Dear colleague,

The first calculation below is \textbf{wrong}: it takes the total energy of an electron gas to be the sum of the peak energies in its removal spectrum, with no factor $1/2$.

\paragraph{Premises.}
Take $N$ unpolarised electrons in a volume $\Omega$, at zero temperature and in the thermodynamic limit. A uniform positive background cancels the $q=0$ part of the interaction $v_q=4\pi e^2/q^2$ (Gaussian units). The variable $\omega$ is an energy, measured from the bottom of the free band $\epsilon_k=\frac12\hbar^2k^2/m$. The spectral function $A(k,\omega)$ has unit weight per spin, and its integral up to the chemical potential $\mu$ is the occupation $n_k$. With $\Omega/N=4\pi(r_sa_0)^3/3$ and $a_0$ the Bohr radius, $k_F=(9\pi/4)^{1/3}/(r_sa_0)$, $\epsilon_F=\epsilon_{k_F}$ and $\mathrm{Ry}=\frac12e^2/a_0$. The exchange self-energy of the Fermi sea is
\begin{equation}
\Sigma_x(k)=-\frac1\Omega\sum_{k'<k_F}v_{|\mathbf k-\mathbf k'|}
=-\frac{e^2k_F}{\pi}\left[1+\frac{1-x^2}{2x}\ln\left|\frac{1+x}{1-x}\right|\right],
\end{equation}
where $x=k/k_F$. Averaged over the Fermi sphere, $\epsilon_k$ gives $3\epsilon_F/5$ and $\Sigma_x$ gives $-3e^2k_F/2\pi$.

In place of your sodium sample I use a model metal with an assumed $r_s=4$ and an assumed quasiparticle weight $Z=0.7$; the energies quoted are the model's. For $k>k_F$ it has no weight below $\mu$. For $k<k_F$ it has a quasiparticle and one plasmon satellite:
\begin{equation}\label{model}
A(k,\omega)=Z\,\delta(\omega-\tilde\epsilon_k)+(1-Z)\,\delta(\omega-\tilde\epsilon_k+\omega_p),
\end{equation}
with $\omega_p=\hbar(4\pi Ne^2/m\Omega)^{1/2}=5.89$ eV. I assume further that the centroid lies at the Hartree--Fock level $\epsilon_k+\Sigma_x(k)$, so that
\begin{equation}
\tilde\epsilon_k=\epsilon_k+\Sigma_x(k)+(1-Z)\,\omega_p,\qquad \mu=\tilde\epsilon_{k_F}.
\end{equation}

\paragraph{The wrong attempt.}
Each electron appears in the quasiparticle peak with probability $Z$ and in the satellite with probability $1-Z$. Add up these energies and call the sum the total energy $E$:
\begin{equation}\label{wrong}
E=S,\qquad S\equiv\sum_{\mathbf k\sigma}\int_{-\infty}^{\mu}d\omega\,\omega\,A(k,\omega).\qquad\text{(wrong)}
\end{equation}
The mean quasiparticle energy is $-2.59$ eV and the mean satellite energy is $-8.48$ eV. Their weighted sum is
\begin{equation}\label{sum}
\frac SN=\frac35\epsilon_F-\frac{3e^2k_F}{2\pi}
=\left(\frac{2.21}{r_s^2}-\frac{1.83}{r_s}\right)\mathrm{Ry},
\end{equation}
which gives the wrong answer, $-4.35$ eV per electron.

\paragraph{The symptom.}
Set $Z=1$, which leaves (\ref{sum}) unchanged and turns (\ref{model}) into the Hartree--Fock spectrum. By Koopmans' theorem, $dE/dN$ at fixed volume must then equal the highest occupied level,
\begin{equation}\label{mu}
\mu_{\mathrm{HF}}=\epsilon_F-\frac{e^2k_F}{\pi}=-1.02\ \mathrm{eV}.
\end{equation}
But $k_F\propto N^{1/3}$, so (\ref{sum}) gives
\begin{equation}
\frac{dS}{dN}=\epsilon_F-\frac{2e^2k_F}{\pi}=-5.18\ \mathrm{eV}.
\end{equation}
The supposed energy contradicts the spectrum from which it was built: the kinetic term is right and the exchange term is doubled.

\paragraph{The faulty line.}
The fault is $E=S$ in (\ref{wrong}). A removal energy contains the interaction of the removed electron with all the others, so the sum over electrons counts each pair twice.

\paragraph{The mended derivation.}
Write $H=\hat T+\hat V$, with $\hat T=\sum_{\mathbf k\sigma}\epsilon_kc^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}$ and the two-body interaction
\begin{equation}
\hat V=\frac12\sum_{\mathbf q\ne0}\sum_{\mathbf k\sigma,\mathbf k'\sigma'}\frac{v_q}{\Omega}\,
c^\dagger_{\mathbf k+\mathbf q,\sigma}c^\dagger_{\mathbf k'-\mathbf q,\sigma'}c_{\mathbf k'\sigma'}c_{\mathbf k\sigma}.
\end{equation}
Let $|0\rangle$ be the ground state, with energy $E=T+V$, where $T=\langle\hat T\rangle$ and $V=\langle\hat V\rangle$. Let $|j\rangle$ be the eigenstates of $N-1$ electrons, with energies $E_j$. Below $\mu$,
\begin{equation}
A(k,\omega)=\sum_j|\langle j|c_{\mathbf k\sigma}|0\rangle|^2\,\delta(\omega-E+E_j).
\end{equation}
Completeness turns the first moment into
\begin{equation}
\int_{-\infty}^{\mu}d\omega\,\omega A
=\langle c^\dagger_{\mathbf k\sigma}(E-H)c_{\mathbf k\sigma}\rangle
=\langle c^\dagger_{\mathbf k\sigma}[c_{\mathbf k\sigma},H]\rangle .
\end{equation}
The commutator is the right side of the equation of motion,
\begin{equation}
i\hbar\,\dot c_{\mathbf k\sigma}=[c_{\mathbf k\sigma},H]
=\epsilon_kc_{\mathbf k\sigma}+\frac1\Omega\sum_{\mathbf q\ne0}\sum_{\mathbf k'\sigma'}v_q\,
c^\dagger_{\mathbf k'-\mathbf q,\sigma'}c_{\mathbf k'\sigma'}c_{\mathbf k-\mathbf q,\sigma}.
\end{equation}
The two creation operators in $\hat V$ contribute equally and cancel its prefactor $1/2$. Multiplying from the left by $c^\dagger_{\mathbf k\sigma}$, summing and taking the expectation value therefore gives
\begin{equation}\label{double}
S=\langle\hat T\rangle+2\langle\hat V\rangle=E+V.
\end{equation}
Hence $E=(S+T)/2$, and $T=\sum_{\mathbf k\sigma}\epsilon_kn_k$ yields the Galitskii--Migdal formula
\begin{equation}\label{gm}
E=\frac12\sum_{\mathbf k\sigma}\int_{-\infty}^{\mu}d\omega\,(\omega+\epsilon_k)\,A(k,\omega).
\end{equation}
Likewise $V=(S-T)/2$. For the retarded Green function $G$ and self-energy $\Sigma$, Dyson's equation reads $(\omega-\epsilon_k)G=1+\Sigma G$, and $A=-\mathrm{Im}\,G/\pi$. Thus
\begin{equation}
V=\frac12\sum_{\mathbf k\sigma}\int_{-\infty}^{\mu}d\omega\left(-\frac1\pi\right)\mathrm{Im}(\Sigma G)
\equiv\frac12\,\mathrm{Tr}\,\Sigma G .
\end{equation}

\paragraph{The size of the error.}
In the model $n_k=1$ inside the Fermi sphere, so $T/N=1.88$ eV. Inserting (\ref{model}) in (\ref{gm}) gives
\begin{equation}\label{right}
\frac EN=\frac35\epsilon_F-\frac{3e^2k_F}{4\pi}
=\left(\frac{2.21}{r_s^2}-\frac{0.916}{r_s}\right)\mathrm{Ry}
=-1.24\ \mathrm{eV}.
\end{equation}
This is the Hartree--Fock energy for any $Z$, because (\ref{gm}) depends on the occupations and centroids, which the model holds fixed. At $Z=1$ the derivative $dE/dN$ now equals the highest occupied level (\ref{mu}), so the symptom found in that case is gone.

By (\ref{double}), the slip adds the whole interaction energy a second time:
\begin{equation}
\frac{S-E}{N}=\frac VN=-\frac{3e^2k_F}{4\pi}=-3.12\ \mathrm{eV}.
\end{equation}
The error is 2.52 times the magnitude of the model's energy (\ref{right}).

If you also discard the satellite and sum the quasiparticle energies with unit weight, you obtain $-2.59$ eV per electron. The error is then $V/N+(1-Z)\,\omega_p=-1.35$ eV: dropping the satellite raises the sum by $1.77$ eV and hides part of the double counting.

The plot below shows the model's energy $E/N$ and the two wrong sums as functions of $r_s$, with $Z=0.7$ held fixed. The sum $S/N$ lies below $E/N$ by $|V|/N$, and its doubled exchange term moves the minimum from $r_s=4.82$ to half that value, $r_s=2.41$. The quasiparticle sum lies between the two over the range shown and comes close to $E/N$ at the high-density end only because $(1-Z)\,\omega_p$ there nearly cancels the double counting.

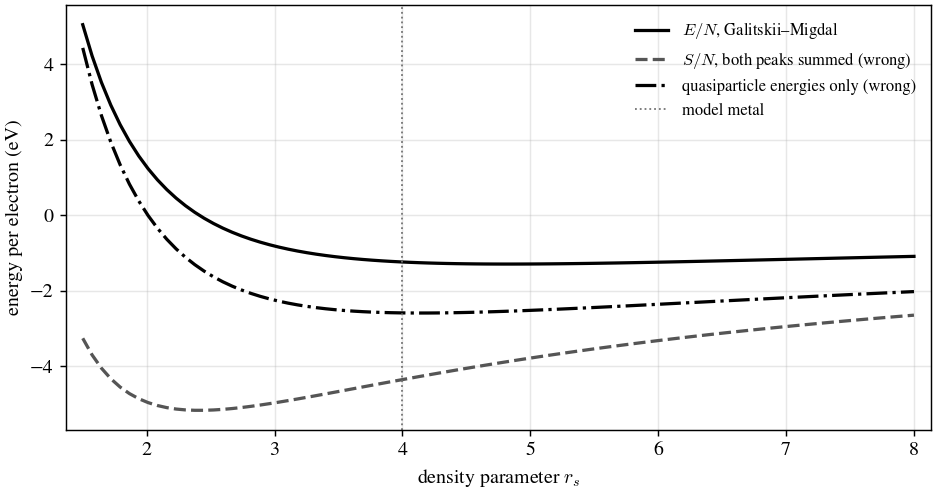

With best wishes.